\section*{Nonlocal resonance model and its local limit}

\textbf{Student:} An electron hits a diatomic molecule and is held for a while in a $^2\Pi$ state. If that state can decay, why not add $-\tfrac{i}{2}\Gamma(R)$ to its potential and stop there?

\textbf{Lecturer:} Because decay leaves the target in a definite vibrational state, and the energy left for the electron depends on which one. We start from these premises. The electronic space consists of a discrete state $\phi_d$, with potential $V_d(R)$, and a continuum $\phi_\varepsilon$ normalised by $\langle\phi_\varepsilon|\phi_{\varepsilon'}\rangle=\delta(\varepsilon-\varepsilon')$ and orthogonal to $\phi_d$. The nuclear kinetic energy $T$ does not couple these states. Background scattering is omitted, and the molecular axis stays fixed during the collision. The target is a $^1\Sigma$ molecule with vibrational Hamiltonian $H_0=T+V_0(R)$ and a complete discrete set $H_0\chi_v=E_v\chi_v$. The coupling is $V_\varepsilon(R)=\langle\phi_d|H_{\rm el}|\phi_\varepsilon\rangle$.

\textbf{Student:} Then write the wave function with both parts and project.

\textbf{Lecturer:} With $\Psi=\phi_d\psi_d+\int d\varepsilon\,\phi_\varepsilon\psi_\varepsilon$, projection of $(E-H)\Psi=0$ gives
\begin{equation}
(E-T-V_d)\psi_d=\int_0^\infty d\varepsilon\,V_\varepsilon\psi_\varepsilon,\qquad
(E-\varepsilon-H_0)\psi_\varepsilon=V_\varepsilon^*\psi_d .
\end{equation}
For an incident electron of energy $\varepsilon_i=E-E_i$, the solution of the second equation with outgoing scattered waves is
\begin{equation}
\psi_\varepsilon=\delta(\varepsilon-\varepsilon_i)\chi_i+(E-\varepsilon-H_0+i0)^{-1}V_\varepsilon^*\psi_d .
\end{equation}
Substitution into the first equation yields
\begin{equation}
(E-T-V_d-F)\psi_d=V_{\varepsilon_i}\chi_i,\qquad
F=\int_0^\infty d\varepsilon\,V_\varepsilon\,(E-\varepsilon-H_0+i0)^{-1}V_\varepsilon^* .
\end{equation}
The coupling takes $\psi_d$ to the final channel, where $\varepsilon_f=E-E_f$. The transition amplitude is therefore
\begin{equation}
\mathcal T_{fi}=\langle\chi_f|V_{\varepsilon_f}^*\,(E-T-V_d-F)^{-1}\,V_{\varepsilon_i}|\chi_i\rangle .
\end{equation}

\textbf{Student:} Where is the width in $F$?

\textbf{Lecturer:} Take a separable coupling $V_\varepsilon(R)=g(R)v(\varepsilon)$ with $g$ real and dimensionless. The identity $1/(x+i0)=\mathrm P(1/x)-i\pi\delta(x)$, applied in each state $\chi_v$, gives
\begin{equation}
F=g\,F_0(E-H_0)\,g,\qquad F_0(e)=\Delta(e)-\tfrac{i}{2}\Gamma(e),
\end{equation}
\begin{equation}
\Gamma(e)=2\pi|v(e)|^2\ (e>0),\quad \Gamma(e)=0\ (e<0),\qquad
\Delta(e)=\frac{1}{2\pi}\,\mathrm P\!\!\int_0^\infty\frac{\Gamma(\varepsilon)}{e-\varepsilon}\,d\varepsilon .
\end{equation}
In position space the kernel is $g(R)\sum_v\chi_v(R)F_0(E-E_v)\chi_v^*(R')\,g(R')$. It connects $R$ with $R'$, so $F$ is nonlocal.

\section*{Threshold law and cross section}

\textbf{Student:} Why should $\Gamma$ grow as a power of the energy?

\textbf{Lecturer:} Assume that the continuum waves are free waves of one angular momentum $l$ and that the coupling has finite range. The radial function normalised in energy is
\begin{equation}
u_l(r)=\sqrt{\frac{2m_e}{\pi\hbar^2k}}\;kr\,j_l(kr),\qquad \varepsilon=\frac{\hbar^2k^2}{2m_e}.
\end{equation}
For small $kr$ one has $kr\,j_l(kr)\propto(kr)^{l+1}$, hence $v\propto k^{-1/2}k^{l+1}=k^{l+1/2}$, provided that the radial integral multiplying this leading power is nonzero. Thus
\begin{equation}
\Gamma(\varepsilon)\propto k^{2l+1}\propto\varepsilon^{\,l+1/2}\qquad(\varepsilon\to0).
\end{equation}
A $\Pi$ state has $|m|=1$, so $l\ge1$. We take a state in which $l=1$ is allowed and keep only that wave, so $\Gamma\propto\varepsilon^{3/2}$ at threshold.

\textbf{Student:} And the prefactor of the cross section? I do not want it by decree.

\textbf{Lecturer:} Let $|\varepsilon\hat k\rangle$ be plane waves normalised to $\delta(\varepsilon-\varepsilon')\delta(\hat k-\hat k')$. Since $k^2dk=(m_ek/\hbar^2)\,d\varepsilon$,
\begin{equation}
|\varepsilon\hat k\rangle=\frac{1}{(2\pi)^{3/2}}\sqrt{\frac{m_ek}{\hbar^2}}\;e^{i\mathbf k\cdot\mathbf r}.
\end{equation}
An incident wave $e^{i\mathbf k\cdot\mathbf r}$ has flux $\hbar k/m_e$. Its transition rate per final solid angle is $(2\pi/\hbar)\,(2\pi)^3\hbar^2/(m_ek)\,|\mathcal T(\hat k',\hat k)|^2$. Division by the flux gives
\begin{equation}
\frac{d\sigma}{d\Omega'}=\frac{(2\pi)^4}{k^2}|\mathcal T(\hat k',\hat k)|^2,\qquad
\mathcal T(\hat k',\hat k)=\sum_{m=\pm1}Y_{1m}(\hat k')\,\mathcal T_{fi}\,Y_{1m}^*(\hat k).
\end{equation}
Here $k$ is the incident wavenumber, and the two components $m=\pm1$ have the same $\mathcal T_{fi}$ by axial symmetry. Integrate over $\hat k'$ and average over $\hat k$, which covers random molecular orientation. Orthonormality of the $Y_{1m}$ leaves $g_\Pi|\mathcal T_{fi}|^2/(4\pi)$ with $g_\Pi=2$, so
\begin{equation}
\sigma_{i\to f}=\frac{4\pi^3}{k^2}\,g_\Pi\,
\left|\langle\chi_f|V_{\varepsilon_f}^*(E-T-V_d-F)^{-1}V_{\varepsilon_i}|\chi_i\rangle\right|^2 .
\end{equation}
For a singlet target the total spin is a doublet for either electron spin, so with a coupling that conserves spin the spin factor is 1.

\section*{The local limit}

\textbf{Student:} Now my potential. Closure says $\sum_v\chi_v(R)\chi_v^*(R')=\delta(R-R')$. Is that not enough?

\textbf{Lecturer:} The factor $F_0(E-E_v)$ stands inside the sum. It has to be replaced by one value $F_0(\bar\varepsilon)$ first. Then closure gives
\begin{equation}
F\to F_{\rm loc}(R)=g(R)^2\left[\Delta(\bar\varepsilon)-\tfrac{i}{2}\Gamma(\bar\varepsilon)\right].
\end{equation}
The real part joins $V_d(R)$, and the rest is $-\tfrac{i}{2}\Gamma(R)$ with $\Gamma(R)=g(R)^2\Gamma(\bar\varepsilon)$.

\textbf{Student:} What does the replacement cost?

\textbf{Lecturer:} Put $\varphi=g\psi_d$. The states $\chi_v$ are orthonormal, so the error vector has squared norm
\begin{equation}
\delta^2=\sum_v\left|F_0(E-E_v)-F_0(\bar\varepsilon)\right|^2|\langle\chi_v|\varphi\rangle|^2 .
\end{equation}
Take a harmonic target of spacing $\hbar\omega$, initially in $v=0$, and $\bar\varepsilon=\varepsilon_i$. Then $E-E_v=\bar\varepsilon-v\hbar\omega$. Choose $n$ with $n\hbar\omega<\bar\varepsilon$. Let $K$ be the maximum of $|F_0'|$ on $[\bar\varepsilon-n\hbar\omega,\bar\varepsilon]$, and let $M$ bound $|F_0(E-E_v)-F_0(\bar\varepsilon)|$ for $v>n$. The mean-value inequality gives
\begin{equation}
\delta^2\le(n\hbar\omega K)^2\sum_{v\le n}|\langle\chi_v|\varphi\rangle|^2+M^2\sum_{v>n}|\langle\chi_v|\varphi\rangle|^2 .
\end{equation}
With $L=\bar\varepsilon K/|F_0(\bar\varepsilon)|$, the first term is small relative to $|F_0(\bar\varepsilon)|^2\|\varphi\|^2$ when $Ln\hbar\omega/\bar\varepsilon\ll1$. The second is small when little population lies above $n$.

\textbf{Student:} When are both terms small, then?

\textbf{Lecturer:} It is enough that $\bar\varepsilon$ far exceeds the whole populated span $n\hbar\omega$, with $L$ of order one and little population above $n$.

\textbf{Student:} A small error in $F$ could still be amplified by the inverse operator.

\textbf{Lecturer:} Let $G$ and $G_{\rm loc}$ be the inverses with $F$ and $F_{\rm loc}$. Then
\begin{equation}
G-G_{\rm loc}=G_{\rm loc}\,(F-F_{\rm loc})\,G .
\end{equation}
For $g=1$, the expectation value of $E-T-V_d-F_{\rm loc}$ in any normalised state has imaginary part $\Gamma(\bar\varepsilon)/2$, so $\|G_{\rm loc}\|\le2/\Gamma(\bar\varepsilon)$. If both calculations keep the same entrance and exit couplings,
\begin{equation}
|\mathcal T_{fi}-\mathcal T_{fi}^{\rm loc}|\le|v(\varepsilon_f)|\,\frac{2}{\Gamma(\bar\varepsilon)}\,\delta .
\end{equation}
At fixed nonzero $\Gamma(\bar\varepsilon)$ and bounded $v(\varepsilon_f)$, the amplitudes agree as $\delta\to0$.

\section*{Illustration: a model of the CO $^2\Pi$ resonance}

\textbf{Student:} Show me numbers for CO.

\textbf{Lecturer:} For a model of it: all its parameters are assumed, and the results belong to the model. Take $g=1$ and
\begin{equation}
\Gamma(\varepsilon)=\frac{A\,\varepsilon^{3/2}}{(\varepsilon+B)^2},\qquad
F_0(e)=\frac{A}{4}\,\frac{b-2iq}{(q+ib)^2},\qquad b=\sqrt B,\quad q=\sqrt e,\ \operatorname{Im}q\ge0 .
\end{equation}

\textbf{Student:} Where does that $F_0$ come from?

\textbf{Lecturer:} The expression is analytic in $e$ away from the positive axis, is bounded at $e=0$ and vanishes at infinity. Across the positive axis it jumps by $F_0(q)-F_0(-q)=-iAq^3/(q^2+b^2)^2=-i\Gamma$. The integral $\frac{1}{2\pi}\int_0^\infty\Gamma(\varepsilon)/(e-\varepsilon)\,d\varepsilon$ has the same properties. Their difference is entire and vanishes at infinity, hence is zero by Liouville's theorem.

The assumed resonance energy is $\varepsilon_r=1.8$ eV, with assumed $\Gamma(\varepsilon_r)=0.8$ eV, which fixes $A$, and assumed $B=2$ eV. The target is harmonic with assumed $\hbar\omega=0.25$ eV. With $x$ the displacement in units of $\sqrt{\hbar/(\mu\omega)}$, where $\mu$ is the reduced mass, let $V_d-V_0=U-\kappa x$ with assumed $\kappa=0.3$ eV. The condition $U+\Delta(\varepsilon_r)=\varepsilon_r$ gives $U=2.67$ eV.

Set $\varepsilon_i=\bar\varepsilon=\varepsilon_r$ and $\varepsilon_v=\varepsilon_i-v\hbar\omega$. In the target states the operator to invert is
\begin{equation}
M_{vv'}=\left[\varepsilon_v-U-F_0(\varepsilon_v)\right]\delta_{vv'}+\kappa x_{vv'},\qquad
x_{v,v+1}=x_{v+1,v}=\sqrt{\tfrac{v+1}{2}},
\end{equation}
with all other $x_{vv'}$ zero. Since $|v(\varepsilon)|^2=\Gamma(\varepsilon)/2\pi$,
\begin{equation}
\sigma_{0\to f}=\frac{2\pi}{k^2}\,\Gamma(\varepsilon_i)\,\Gamma(\varepsilon_f)\,\left|(M^{-1})_{f0}\right|^2 .
\end{equation}
The local calculation replaces every $F_0(\varepsilon_v)$ in $M$ by $F_0(\bar\varepsilon)$ and keeps the prefactors. With 30 target states the cross sections are:

\begin{center}
\begin{tabular}{cccc}
$f$ & nonlocal (\AA$^2$) & local (\AA$^2$) & local/nonlocal\\ \hline
1 & 5.37 & 5.18 & 0.964\\
2 & 1.46 & 1.04 & 0.715
\end{tabular}
\end{center}

\textbf{Student:} The second line is worse than the first.

\textbf{Lecturer:} Yes. Now divide $\hbar\omega$ and $\kappa$ by 10, which keeps the displacement $\kappa/\hbar\omega$ of the two potential minima in units of $x$. The ratio for $f=2$ becomes 0.952, closer to 1 than before. Your local potential is recovered as the electron energies of the populated channels draw together.

Dividing $\hbar\omega$ and $\kappa$ by a common factor can be followed continuously in the ratio of the local to the nonlocal cross section, plotted against $\hbar\omega$ for $f=1$ and $f=2$. Held fixed are $\kappa/\hbar\omega=1.2$, $\varepsilon_i=\varepsilon_r=1.8$ eV, $\Gamma(\varepsilon_r)=0.8$ eV, $B=2$ eV and $U=2.67$ eV. Both ratios approach 1 as the spacing becomes small, while at $\hbar\omega=0.25$ eV the curve for $f=2$ lies well below the one for $f=1$.

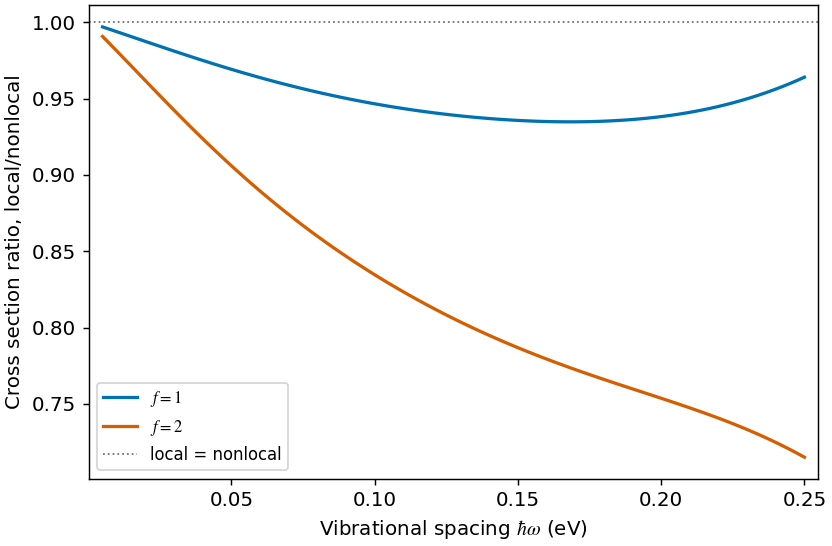

